\section*{Best photon energy for finding a void in an absorbing wafer}

\subsection*{Problem}

A spherical void of radius $r=10$~nm lies in a semi-insulating gallium arsenide wafer. Light travels a total distance $L=1$~mm inside the wafer, from the surface to the void and back. Here $L$ is a geometric length, not multiplied by the refractive index.

The wafer is represented by a model with assumed optical constants, so the results belong to that model. Its refractive index is $n=3.5$, without dispersion. At photon energies $E<E_0$ its power absorption coefficient follows the Urbach edge
\begin{equation}
a(E)=a_0\exp\!\left(\frac{E-E_0}{E_u}\right),
\label{eq:urbach}
\end{equation}
with assumed $a_0=10000~\mathrm{cm^{-1}}$, $E_0=1.42$~eV and $E_u=8$~meV.

The beam is uniform over an area $A=100~\mu\mathrm{m}^2$ at the void. An assumed factor $\eta=0.005$ combines the surface transmissions and the collected fraction of scattered light. Neither $A$ nor $\eta$ depends on $E$.

\begin{enumerate}
\item[(a)] Which photon energy maximizes $S$, the detected power per incident power?
\item[(b)] How large is $S$ there?
\item[(c)] What does a detuning of $\pm 40$~meV cost?
\end{enumerate}

\subsection*{Solution}

\textbf{(a)} Treat the void, of index 1, as a Rayleigh scatterer. This keeps the leading order in $kr$, where $k=nE/(\hbar c)$ is the wavenumber in the wafer, taken as real. The cross section is
\begin{equation}
\sigma(E)=\frac{8\pi}{3}\,k^4r^6\left(\frac{1-n^2}{1+2n^2}\right)^2\propto E^4 .
\label{eq:sigma}
\end{equation}
Assume single scattering and the same path $L$ for all detected rays. The void scatters the fraction $\sigma/A$ of the power reaching it, and the Beer--Lambert law attenuates both legs of the path:
\begin{equation}
S(E)=\eta\,\frac{\sigma(E)}{A}\,e^{-a(E)L}.
\label{eq:signal}
\end{equation}
Equation~\eqref{eq:urbach} gives $da/dE=a/E_u$, so
\begin{equation}
\frac{d\ln S}{dE}=\frac{4}{E}-\frac{aL}{E_u},
\qquad
\frac{d^2\ln S}{dE^2}=-\frac{4}{E^2}-\frac{aL}{E_u^2}<0 .
\end{equation}
Because the second derivative is negative, a zero of the first at $E_*<E_0$ is the single maximum in the model's range. It satisfies
\begin{equation}
\boxed{a(E_*)\,L=\frac{4E_u}{E_*}}
\label{eq:optimum}
\end{equation}
With $x=E_*/E_u$ this reads $xe^x=4e^{E_0/E_u}/(a_0L)$. The Lambert function $W$, defined for positive $z$ by $We^W=z$, then gives
\begin{equation}
E_*=E_u\,W\!\left(\frac{4\,e^{E_0/E_u}}{a_0L}\right).
\end{equation}
The data yield $a_0L=1000$ and $E_0/E_u=177.5$, hence $x=166.86$ and
\begin{equation}
E_*=166.86\times 8~\mathrm{meV}=1.335~\mathrm{eV}.
\end{equation}
This lies $85.1$~meV below $E_0$, inside the range of Eq.~\eqref{eq:urbach}. The vacuum wavelength is $hc/E_*=929$~nm.

\textbf{(b)} Equation~\eqref{eq:optimum} gives $aL=0.0240$, so $a=0.240~\mathrm{cm^{-1}}$ and the path transmits the fraction $e^{-aL}=0.976$. With $k=0.0237~\mathrm{nm^{-1}}$, or $kr=0.237$, Eq.~\eqref{eq:sigma} gives $\sigma=0.512~\mathrm{nm^2}$. Therefore
\begin{equation}
S(E_*)=0.005\times\frac{0.512~\mathrm{nm^2}}{1.00 \times 10^{8}~\mathrm{nm^2}}\times 0.976=2.50 \times 10^{-11}.
\end{equation}

\textbf{(c)} A detuning $\delta$ multiplies $a$ by $e^{\delta/E_u}$. For $E_*+\delta<E_0$, Eqs.~\eqref{eq:signal} and \eqref{eq:optimum} give
\begin{equation}
\frac{S(E_*+\delta)}{S(E_*)}=\left(1+\frac{\delta}{E_*}\right)^4
\exp\!\left[-\frac{4E_u}{E_*}\left(e^{\delta/E_u}-1\right)\right].
\end{equation}
At $\delta=-40$~meV the signal keeps $90.7$\% of its maximum; at $\delta=+40$~meV it keeps $3.29$\%. Of two sources this far from the optimum, the one with the lower photon energy gives more than ten times the signal.

The signal climbs slowly along the Rayleigh $E^4$ law below the optimum and collapses above it, where the Urbach absorption takes over. The plot shows $S(E)/S(E_*)$ for $L=1$~mm and $E_u=8$~meV, together with the signal without absorption on the same scale. The vertical lines mark $E_*=1.335$~eV and the detunings $\delta=\pm 40$~meV.

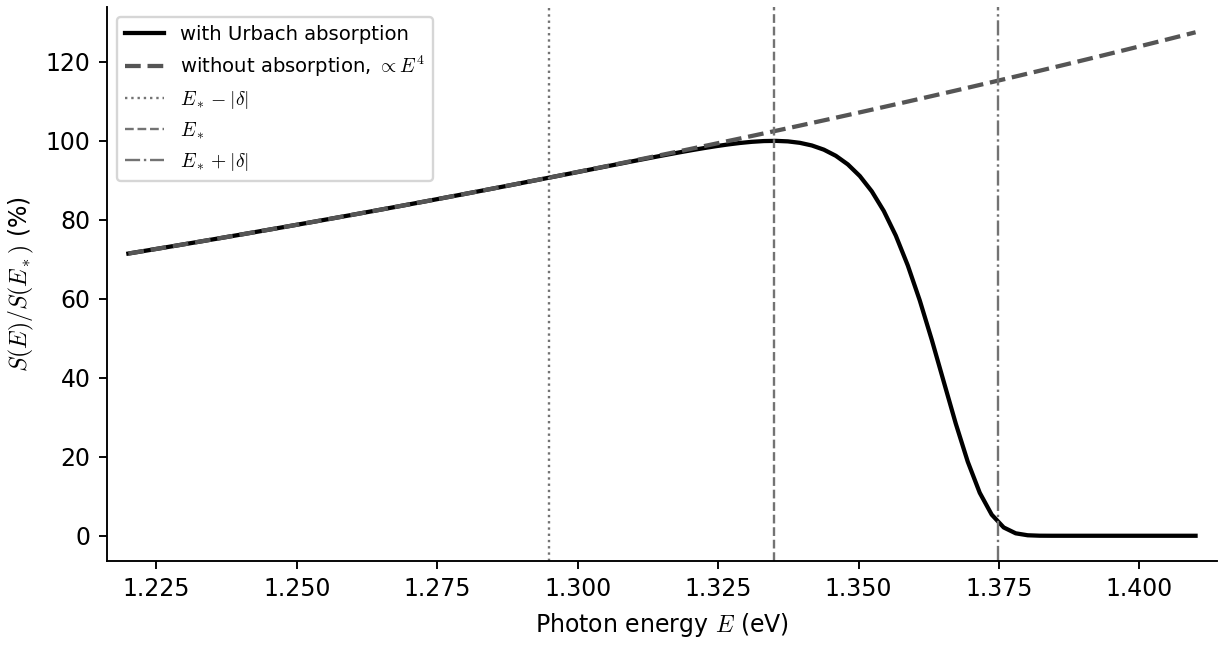

